\section*{Adaptive Langevin thermostat with noisy forces}

A force computed by quantum Monte Carlo is a statistical estimate, and its error feeds energy into a molecular dynamics run. The adaptive Langevin thermostat removes this energy through a friction coefficient that is itself a dynamical variable. We derive the invariant density of this dynamics twice: from the Fokker--Planck equation, and from a composition of maps that each preserve the density. In that density the positions and momenta are canonically distributed at the target temperature, although the size of the force error is not an input of the thermostat.

\subsection*{1. Model and result}

\paragraph{Coordinates.}
The nuclei are classical and move in a periodic box. Each Cartesian coordinate $x_i$, with mass $m_i$, is replaced by $q_i=\sqrt{m_i}\,x_i$, so that all masses equal one and the momenta are $p_i=\dot q_i$. There are no constraints and the total momentum is not held fixed, so the number $N_f$ of degrees of freedom is three times the number of atoms. The Hamiltonian is
\begin{equation}
H(q,p)=K+U(q),\qquad K=\tfrac{1}{2}\,p\cdot p .
\end{equation}
The potential $U$ is taken to be periodic and twice continuously differentiable, so it has a minimum $U_{\min}$. We write $kT$ for Boltzmann's constant times the target temperature, $\beta=1/kT$, and $\mathbf 1$ for the $N_f\times N_f$ unit matrix.

\paragraph{Force noise.}
At step $n$ the force calculation returns
\begin{equation}
\hat F_n=-\nabla U(q_n)+\sigma_F R_n .
\label{eq:force}
\end{equation}
The vectors $R_n$ are independent of one another and of the initial state. They share one distribution, with zero mean, covariance $\mathbf 1$ and finite fourth moments. Every force component thus has the same error variance $\sigma_F^2$ in every configuration. A Cartesian error of standard deviation $s$ on an atom of mass $m$ corresponds to $\sigma_F=s/\sqrt m$.

\paragraph{One step.}
With time step $h$ and friction variable $\xi$, the update is
\begin{equation}
\begin{aligned}
q_{n+1}&=q_n+h\,p_n,\\
p_{n+1}&=p_n+h\hat F_n-h\,\xi_n p_n+\sqrt h\,\sigma_A G_n,\\
\xi_{n+1}&=\xi_n+\frac h\mu\,(p_n\cdot p_n-N_f kT).
\end{aligned}
\label{eq:update}
\end{equation}
The $G_n$ are standard Gaussian vectors, independent of one another, of the $R_n$ and of the initial state. The amplitude $\sigma_A\ge0$ of this injected noise and the thermostat mass $\mu>0$, of dimension energy times time squared, are chosen by the user. The last line raises the friction when the kinetic energy exceeds $N_f kT/2$ and lowers it otherwise; $\xi$ may take either sign.

The random part of the momentum increment is $h\sigma_F R_n+\sqrt h\,\sigma_A G_n$. Its two terms are independent, so their covariances add:
\begin{equation}
(h^2\sigma_F^2+h\sigma_A^2)\,\mathbf 1=h\sigma^2\,\mathbf 1,
\qquad \sigma^2=\sigma_A^2+h\sigma_F^2 .
\label{eq:sigma}
\end{equation}
Thus $\sigma^2$ is the momentum variance added per unit time, and we take $\sigma>0$. The factor $h$ in front of $\sigma_F^2$ arises because the force error enters the increment in proportion to $h$, and the injected noise in proportion to $\sqrt h$.

\paragraph{Continuous time.}
The dynamics studied here is the It\^o equation with the same drift and the same noise covariance per unit time,
\begin{equation}
\begin{aligned}
dq&=p\,dt,\\
dp&=-\nabla U\,dt-\xi p\,dt+\sigma\,dW,\\
d\xi&=\frac{p\cdot p-N_f kT}{\mu}\,dt,
\end{aligned}
\label{eq:sde}
\end{equation}
where $W$ is a standard Wiener process with $N_f$ components. Its coefficients are locally Lipschitz. By It\^o's formula the function $V=H+\mu\xi^2/2$ has the drift
\begin{equation}
-\xi\,p\cdot p+\tfrac{1}{2}N_f\sigma^2+\xi\,(p\cdot p-N_f kT)
=N_f\left(\tfrac{1}{2}\sigma^2-kT\xi\right).
\label{eq:lyap}
\end{equation}
This is bounded above by a constant plus a constant multiple of $V-U_{\min}$, and $V$ tends to infinity with $|p|$ and $|\xi|$. By Khasminskii's non-explosion criterion, \eqref{eq:sde} has a unique solution for all positive times.

The link between a discrete update and such an equation is the diffusion approximation theorem. It states that a Markov chain converges in distribution, as its step tends to zero, to the solution of a stochastic equation with continuous coefficients under three conditions. First, the mean and covariance of one increment, divided by the step, tend to the drift and the noise covariance. Second, the fourth moments of the increment, divided by the step, tend to zero; both limits are uniform on bounded sets. Third, the equation has a unique solution for all positive times. The update \eqref{eq:update} meets these conditions when $h\to0$ with $\sigma_A$ and the product $h\sigma_F^2$ held fixed, since its fourth moments are then of order $h^2$. Equation \eqref{eq:sde} is this limit, with $h\sigma_F^2$ given the value it has in the run being modelled.

\paragraph{Result.}
The dynamics \eqref{eq:sde} has the invariant density
\begin{equation}
\rho_*=\frac1Z\exp\left\{-\beta\left[H+\frac\mu2(\xi-g)^2\right]\right\},
\qquad
g=\frac\beta2\left(\sigma_A^2+h\sigma_F^2\right).
\label{eq:result}
\end{equation}
Invariant means that a state drawn from $\rho_*$ at time zero is distributed according to $\rho_*$ at every later time. The Gaussian integrals over $p$ and $\xi$ give
\begin{equation}
Z=(2\pi kT)^{N_f/2}\left(\frac{2\pi kT}{\mu}\right)^{1/2}\int e^{-\beta U}\,dq ,
\label{eq:Z}
\end{equation}
which is finite because the box is finite, and which does not depend on $g$.

\subsection*{2. First derivation: the Fokker--Planck equation}

This route writes down the equation of motion of the probability density and solves it for a stationary density whose dependence on $\xi$ is left open.

\paragraph{Step 1: the equation for the density.}
Let $\phi(q,p,\xi)$ be a smooth function of compact support. It\^o's formula applied to \eqref{eq:sde} gives $d\langle\phi\rangle/dt=\langle L\phi\rangle$, where the brackets denote the average over the distribution at time $t$ and
\begin{equation}
L\phi=p\cdot\nabla_q\phi-(\nabla U+\xi p)\cdot\nabla_p\phi
+\frac{\sigma^2}{2}\nabla_p^2\phi
+\frac{p\cdot p-N_f kT}{\mu}\,\partial_\xi\phi .
\end{equation}
Write the averages as integrals over a density $\rho(q,p,\xi,t)$ and move each derivative from $\phi$ to $\rho$ by integration by parts. The boundary terms vanish by periodicity in $q$ and by the compact support in $p$ and $\xi$. Each first derivative changes sign, and the second derivative keeps its sign. Since $\phi$ is arbitrary,
\begin{equation}
\partial_t\rho=A_H+A_{\rm fr}+A_{\rm no}+A_{\rm th},
\label{eq:fp}
\end{equation}
with the Hamiltonian, friction, noise and thermostat terms
\begin{equation}
\begin{aligned}
A_H&=-p\cdot\nabla_q\rho+\nabla U\cdot\nabla_p\rho, &
A_{\rm fr}&=\xi\,\nabla_p\cdot(p\rho),\\
A_{\rm no}&=\frac{\sigma^2}{2}\nabla_p^2\rho, &
A_{\rm th}&=-\frac{p\cdot p-N_f kT}{\mu}\,\partial_\xi\rho .
\end{aligned}
\end{equation}
In $A_{\rm th}$ the prefactor stands outside the derivative because it does not depend on $\xi$.

\paragraph{Step 2: a trial density.}
We look for a stationary solution in which $(q,p)$ is canonical and independent of $\xi$,
\begin{equation}
\rho=e^{-\beta H(q,p)}f(\xi),
\label{eq:trial}
\end{equation}
with $f$ positive and differentiable but otherwise unknown. Its first derivatives are
\begin{equation}
\nabla_q\rho=-\beta\rho\,\nabla U,\qquad
\nabla_p\rho=-\beta\rho\,p,\qquad
\partial_\xi\rho=\frac{f'}{f}\,\rho .
\end{equation}

\paragraph{Step 3: the four terms.}
The two parts of the Hamiltonian term cancel:
\begin{equation}
A_H=\beta\rho\,p\cdot\nabla U-\beta\rho\,\nabla U\cdot p=0 .
\end{equation}
For the friction term we use $\nabla_p\cdot p=N_f$ and $K=p\cdot p/2$:
\begin{equation}
A_{\rm fr}=\xi\,(N_f\rho+p\cdot\nabla_p\rho)=-\xi\,(2\beta K-N_f)\,\rho .
\label{eq:fr}
\end{equation}
The noise term contains the same divergence, because $\nabla_p^2\rho=-\beta\,\nabla_p\cdot(p\rho)$:
\begin{equation}
A_{\rm no}=\frac{\beta\sigma^2}{2}\,(2\beta K-N_f)\,\rho .
\label{eq:no}
\end{equation}
In the thermostat term we write $p\cdot p-N_f kT=kT\,(2\beta K-N_f)$:
\begin{equation}
A_{\rm th}=-\frac{kT}{\mu}\frac{f'}{f}\,(2\beta K-N_f)\,\rho .
\end{equation}
The three nonzero terms share one factor, and their sum is
\begin{equation}
\partial_t\rho=(2\beta K-N_f)
\left[\frac{\beta\sigma^2}{2}-\xi-\frac{kT}{\mu}\frac{f'}{f}\right]\rho .
\label{eq:residual}
\end{equation}

\paragraph{Step 4: the equation for $f$.}
The first factor in \eqref{eq:residual} depends on $p$ and is nonzero off the sphere $p\cdot p=N_f kT$, while the square bracket is a function of $\xi$ alone. The trial density is therefore stationary if and only if the bracket vanishes for every $\xi$:
\begin{equation}
\frac{f'}{f}=-\beta\mu\left(\xi-\frac{\beta\sigma^2}{2}\right).
\end{equation}
One integration gives
\begin{equation}
f(\xi)=C\exp\left[-\frac{\beta\mu}{2}\left(\xi-\frac{\beta\sigma^2}{2}\right)^2\right].
\end{equation}
This function is integrable because $\mu>0$, and normalisation fixes $C=1/Z$. With $\sigma^2$ from \eqref{eq:sigma}, the centre of the Gaussian is $g$, and the density is \eqref{eq:result}.

\paragraph{Step 5: from stationary to invariant.}
Start the process in $\rho_*$. Its distribution at later times solves \eqref{eq:fp} in the integrated form of Step 1, and so does the constant function $\rho_*$, with the same initial value. We take as a premise that this initial value problem has a single solution among probability distributions. The two solutions then coincide, so $\rho_*$ is invariant.

\subsection*{3. Second derivation: maps that preserve the density}

This route follows trajectories and uses no differential equation for the density. It divides the motion into a deterministic part and a linear stochastic part, finds how each transports probability, and then recombines them.

\paragraph{Step 1: dividing the friction.}
Let $\gamma>0$ be a constant, to be fixed in Step 3, and put $\eta=\xi-\gamma$. The friction force becomes $-\xi p=-\eta p-\gamma p$. The right-hand side of \eqref{eq:sde} is then the sum of a deterministic part D,
\begin{equation}
\dot q=p,\qquad \dot p=-\nabla U-\eta p,\qquad
\dot\eta=\frac{p\cdot p-N_f kT}{\mu},
\label{eq:D}
\end{equation}
and an Ornstein--Uhlenbeck part O, in which $q$ and $\eta$ stay fixed and
\begin{equation}
dp=-\gamma p\,dt+\sigma\,dW .
\label{eq:O}
\end{equation}
Write $z=(q,p,\eta)$ and define the extended energy and a family of candidate densities,
\begin{equation}
E(z)=H+\frac\mu2\eta^2,\qquad \rho_\gamma(z)=\frac{e^{-\beta E(z)}}{Z}.
\end{equation}
The shift from $\xi$ to $\eta$ has unit Jacobian, so \eqref{eq:Z} normalises $\rho_\gamma$ for every $\gamma$.

\paragraph{Step 2: part D preserves $\rho_\gamma$.}
Along a trajectory $z_t$ of \eqref{eq:D},
\begin{equation}
\frac{dE}{dt}=\nabla U\cdot p+p\cdot(-\nabla U-\eta p)+\eta\,(p\cdot p-N_f kT)
=-N_f kT\,\eta .
\label{eq:dE}
\end{equation}
Since $\mu\eta^2/2\le E-U_{\min}$, the magnitude of this rate is at most $N_f kT\sqrt{2(E-U_{\min})/\mu}$. Hence $\sqrt{E-U_{\min}}$ grows at most linearly with $|t|$, and no trajectory reaches infinity in a finite time, forward or backward. The map $z_0\mapsto z_t$ is therefore one-to-one and onto. It is differentiable because $U$ has continuous second derivatives.

Let $J_t=\det(\partial z_t/\partial z_0)$ be the factor by which this map changes a small volume. By Liouville's formula, the rate of change of $\ln J_t$ is the divergence of the velocity field \eqref{eq:D}. The velocity $\dot q$ does not depend on $q$, the velocity $\dot\eta$ does not depend on $\eta$, and each of the $N_f$ derivatives $\partial\dot p_i/\partial p_i$ equals $-\eta$. Thus
\begin{equation}
\frac{d\ln J_t}{dt}=-N_f\,\eta,\qquad J_0=1 .
\label{eq:dJ}
\end{equation}
The rates \eqref{eq:dE} and \eqref{eq:dJ} differ by the constant factor $kT$. Integrating both from $0$ to $\tau$ gives, whatever the history of $\eta$,
\begin{equation}
E(z_\tau)-E(z_0)=kT\ln J_\tau,
\qquad\text{that is,}\qquad
e^{-\beta E(z_0)}=J_\tau\,e^{-\beta E(z_\tau)} .
\label{eq:EJ}
\end{equation}
Now draw $z_0$ from $\rho_\gamma$. The probability in a volume $dz_0$ is carried into the volume $J_\tau\,dz_0$ around $z_\tau$, so the new density is
\begin{equation}
\rho^{\rm new}(z_\tau)=\frac{\rho_\gamma(z_0)}{J_\tau}=\rho_\gamma(z_\tau).
\end{equation}
The change of volume compensates the change of the Boltzmann weight. This holds for every duration $\tau$ and every $\gamma$, so part D places no condition on $\gamma$.

\paragraph{Step 3: part O selects the centre.}
Multiplying \eqref{eq:O} by $e^{\gamma t}$ and integrating gives
\begin{equation}
p(\tau)=e^{-\gamma\tau}p(0)+\sigma\int_0^\tau e^{-\gamma(\tau-t)}\,dW(t).
\end{equation}
The last term is a Gaussian vector of zero mean with independent components, and it is independent of the initial state. By the It\^o isometry each component has the variance
\begin{equation}
v(\tau)=\sigma^2\int_0^\tau e^{-2\gamma(\tau-t)}\,dt
=\frac{\sigma^2}{2\gamma}\left(1-e^{-2\gamma\tau}\right).
\label{eq:v}
\end{equation}
Under $\rho_\gamma$ the components of $p(0)$ are independent Gaussians of zero mean and variance $kT$, and they are independent of $q$ and $\eta$. A sum of independent Gaussians is Gaussian. The components of $p(\tau)$ are therefore again independent Gaussians of zero mean, independent of the unchanged $q$ and $\eta$, with variance
\begin{equation}
e^{-2\gamma\tau}kT+v(\tau)
=kT+\left(\frac{\sigma^2}{2\gamma}-kT\right)\left(1-e^{-2\gamma\tau}\right).
\label{eq:var}
\end{equation}
For $\tau>0$ the last factor is positive. Part O thus preserves $\rho_\gamma$ if and only if $\sigma^2/2\gamma=kT$, or
\begin{equation}
\gamma=\frac{\beta\sigma^2}{2}=g .
\label{eq:fdt}
\end{equation}
We adopt this value, for which $\rho_\gamma$ is the density $\rho_*$ of \eqref{eq:result}.

\paragraph{Step 4: recombining the parts.}
Fix a time $t$ and an integer $M$, and set $\tau=t/M$. This auxiliary step is unrelated to $h$, and $\sigma$ stays fixed as $\tau$ varies. Form a Markov chain whose step is part D for a time $\tau$ followed by part O for a time $\tau$, with fresh noise each time. Both parts preserve $\rho_*$, so a chain started in $\rho_*$ has the density $\rho_*$ after $M$ steps, for every $M$.

Part D changes $z$ by $\tau$ times the velocity \eqref{eq:D}, up to terms of order $\tau^2$. Part O multiplies $p$ by $1-g\tau+O(\tau^2)$ and adds noise of variance $\sigma^2\tau+O(\tau^2)$, by \eqref{eq:v}. For a given starting state, one step of the chain therefore has
\begin{equation}
\begin{aligned}
\langle\Delta q\rangle&=\tau p+O(\tau^2),\\
\langle\Delta p\rangle&=-\tau\,[\nabla U+(\eta+g)\,p]+O(\tau^2),\\
\langle\Delta\eta\rangle&=\tau\,(p\cdot p-N_f kT)/\mu+O(\tau^2),\\
{\rm Cov}(\Delta p)&=\tau\sigma^2\,\mathbf 1+O(\tau^2),
\end{aligned}
\label{eq:moments}
\end{equation}
uniformly on bounded sets. The increments of $q$ and $\eta$ are not random, and all fourth moments are of order $\tau^2$. Since $\eta+g=\xi$, these are the drift and noise covariance of \eqref{eq:sde}. By the diffusion approximation theorem, the state of the chain after $M$ steps converges in distribution to the solution of \eqref{eq:sde} at time $t$. Every member of this sequence has the density $\rho_*$, so the limit has it too. As $t$ was arbitrary, $\rho_*$ is invariant.

The unknown number $g$ appears in each of the two parts but cancels from their sum. It is needed to carry out the proof and is not needed to run the dynamics.

\subsection*{4. Consequences}

Integrating \eqref{eq:result} over $\xi$ leaves a density proportional to $e^{-\beta H}$, which contains none of $\sigma_F$, $\sigma_A$ and $\mu$. The update \eqref{eq:update} uses the returned force $\hat F_n$ as a whole, so a value of $\sigma_F$ is at no point supplied to it. The noise level shows instead in the friction variable, which under the invariant density $\rho_*$ of \eqref{eq:sde} is Gaussian with
\begin{equation}
\langle\xi\rangle=g,\qquad {\rm Var}\,\xi=\frac{kT}{\mu},\qquad
P(\xi<0)=\frac{1}{2}\,{\rm erfc}\left(g\sqrt{\frac{\beta\mu}{2}}\right).
\label{eq:xi}
\end{equation}
Solving the first relation for the force variance gives
\begin{equation}
\sigma_F^2=\frac{2kT\langle\xi\rangle-\sigma_A^2}{h}.
\label{eq:infer}
\end{equation}

The value of $g$ expresses a balance of power. By It\^o's formula the drift of $H$ is $N_f\sigma^2/2-\xi\,p\cdot p$, the heating by the noise minus the loss to friction. Under $\rho_*$ the variables $p$ and $\xi$ are independent, so the mean loss is $\langle p\cdot p\rangle\langle\xi\rangle=N_f kT\,g=N_f\sigma^2/2$, equal to the heating.

To isolate the effect of the feedback, take $\sigma_A>0$ and freeze $\xi$ at $\gamma_A=\beta\sigma_A^2/2$, the friction that balances the injected noise alone. Equations \eqref{eq:fr} and \eqref{eq:no}, with $\beta$ replaced by $\beta'=1/kT'$, show that $e^{-\beta'H}$ is stationary when $\gamma_A=\beta'\sigma^2/2$. The stationary temperature is then raised by the factor
\begin{equation}
\frac{T'}{T}=\frac{g}{\gamma_A}=1+\frac{h\sigma_F^2}{\sigma_A^2}.
\label{eq:hot}
\end{equation}

\paragraph{A model silicon melt.}
Take 64 atoms of mass $m$ = 28.085 amu at $T$ = 1800 K, so that $N_f$ = 192, with a time step of 2 fs. The quantum Monte Carlo forces are assumed to obey \eqref{eq:force}, with an assumed Cartesian error $s$ = 0.5 eV/\AA; the numbers below belong to this model in the continuous-time form \eqref{eq:sde}, where $h$ enters through $\sigma^2$. We choose $\sigma_A$ so that $\gamma_A$ = 1 ps$^{-1}$, and set $\mu=N_f kT\,t_\xi^2$ with a thermostat time $t_\xi$ = 0.1 ps. With $\sigma_F^2=s^2/m$,
\begin{equation}
g=\gamma_A+\frac{\beta h}{2}\,\frac{s^2}{m},\qquad
\sqrt{{\rm Var}\,\xi}=\frac{1}{t_\xi\sqrt{N_f}} .
\end{equation}
The force noise contributes 0.554 ps$^{-1}$, so the mean friction is 1.55 ps$^{-1}$. Its standard deviation is 0.722 ps$^{-1}$, and by \eqref{eq:xi} the friction is negative with probability 1.6\,\%. With the friction frozen at $\gamma_A$, \eqref{eq:hot} gives a temperature 1.55 times the target. Conversely, if $s$ were unknown, a made-up mean of the continuous-time dynamics \eqref{eq:sde}, $\langle\xi\rangle$ = 2 ps$^{-1}$ at the same settings, would imply $s$ = 0.672 eV/\AA\ through \eqref{eq:infer}.

The distribution of the friction moves to larger $\xi$ as the force error grows, while its width stays the same and its tail at negative $\xi$ shrinks. The curves are the density of $\xi$ under $\rho_*$ for exact forces and for $s$ = 0.5 and 1.0 eV/\AA, with $T$, $h$, $\sigma_A$ and $\mu$ held at the values of the model melt. The centre $g$ shifts in proportion to $s^2$, from $\gamma_A$ = 1 ps$^{-1}$ to 1.55 and 3.21 ps$^{-1}$, and in all three cases the positions and momenta are canonical at 1800 K.

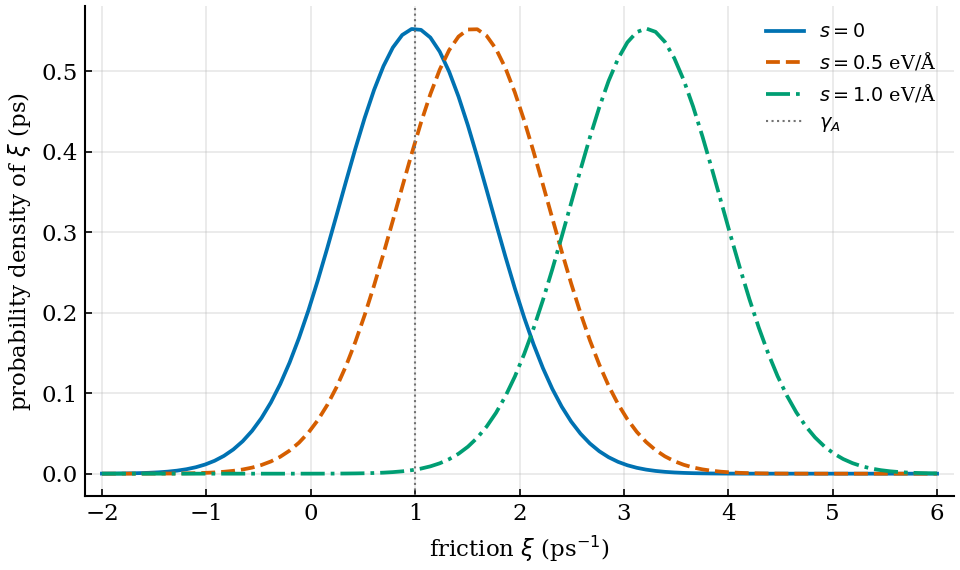

\subsection*{5. What each route assumes}

\paragraph{Premises of both routes.}
Both take classical nuclei without constraints, a periodic and twice continuously differentiable potential, and $\mu>0$. Both take a force error that has zero mean, is independent from step to step and of the injected noise, and has the constant covariance $\sigma_F^2\mathbf 1$. These premises lead to \eqref{eq:sde}, where the two noise sources enter through the single number $\sigma^2$.

Both routes concern the continuous-time equation \eqref{eq:sde}. To see that this is a restriction, draw a state from $\rho_*$ and apply one step of \eqref{eq:update}. A momentum component becomes $(1-h\xi)p_i-h\,\partial_iU$ plus noise of variance $h\sigma^2$, and the cross terms average to zero. Its new mean square is
\begin{equation}
kT\left\langle(1-h\xi)^2\right\rangle+h^2\left\langle(\partial_iU)^2\right\rangle+h\sigma^2
=kT+h^2\left[kT\left(g^2+\frac{kT}{\mu}\right)+\left\langle(\partial_iU)^2\right\rangle\right],
\end{equation}
where the terms $-2hg\,kT$ and $h\sigma^2$ have cancelled. The square bracket is positive, so the update \eqref{eq:update} at finite $h$ does not preserve $\rho_*$.

\paragraph{The Fokker--Planck route.}
This route uses It\^o's formula, integration by parts and the product form \eqref{eq:trial}. It does not assume that $\xi$ is Gaussian: the shape, centre and width of $f$ all follow from \eqref{eq:residual}, and $\rho_*$ is the single normalised stationary density of that product form. The passage from a stationary solution to an invariant distribution rests on the added premise of Step 5, that the Fokker--Planck initial value problem has a single probability solution.

The same calculation shows that the premise on the noise covariance is necessary for the product form. Replace $\sigma^2\mathbf 1$ by a symmetric matrix $\Sigma(q)$. The noise term becomes
\begin{equation}
\frac{1}{2}\sum_{i,j}\Sigma_{ij}\frac{\partial^2\rho}{\partial p_i\,\partial p_j}
=\frac\beta2\left(\beta\,p\cdot\Sigma p-{\rm tr}\,\Sigma\right)\rho ,
\end{equation}
and \eqref{eq:residual} is replaced by
\begin{equation}
\partial_t\rho=\left(\beta\,p\cdot Bp-{\rm tr}\,B\right)\rho,\qquad
B=\frac\beta2\Sigma(q)-\left(\xi+\frac{kT}{\mu}\frac{f'}{f}\right)\mathbf 1 .
\end{equation}
Stationarity at $p=0$ requires ${\rm tr}\,B=0$. Stationarity at all other $p$ then requires $p\cdot Bp=0$, and so $B=0$, since $B$ is symmetric. The first term of $B$ depends on $q$ alone and the second on $\xi$ alone, so both are constant. A stationary density of the form \eqref{eq:trial} therefore exists if and only if $\Sigma$ is a constant multiple of $\mathbf 1$. Two species of different mass with the same Cartesian error $s>0$ and the same $\sigma_A$ violate this condition, because their diagonal entries $\sigma_A^2+hs^2/m_i$ differ.

\paragraph{The route through maps.}
This route assumes the Gaussian form and the width of the distribution of $\xi$ from the start, through the choice of $E$, and derives its centre in \eqref{eq:fdt}. It shows that $\rho_\gamma$ is preserved by both parts if and only if $\gamma=g$, and it does not examine other shapes. It uses the second derivatives of $U$ to define the Jacobian $J_\tau$. It uses the premise on the noise in Step 3, where a single constant $\gamma$ has to restore the variance $kT$ in \eqref{eq:var} for every component and every configuration.

In place of a uniqueness premise for a partial differential equation, this route relies on the diffusion approximation theorem. The conditions of that theorem are supplied by the moments \eqref{eq:moments} and by the bound drawn from \eqref{eq:lyap}. The route also gives a result of its own: the auxiliary chain preserves $\rho_*$ at every finite $\tau$. That chain requires the exact solutions of parts D and O, the noise-free force and the value of $g$.

\paragraph{The further premise for time averages.}
Each route establishes that $\rho_*$ is invariant. Replacing an average over $\rho_*$ by an average along one trajectory takes the further premise that \eqref{eq:sde} is ergodic with respect to $\rho_*$. Under that premise, Birkhoff's theorem gives, for almost every initial state, that the time average of any integrable function of $q$ and $p$ tends to its canonical average at temperature $T$, and that the time average of $\xi$ tends to $\beta(\sigma_A^2+h\sigma_F^2)/2$.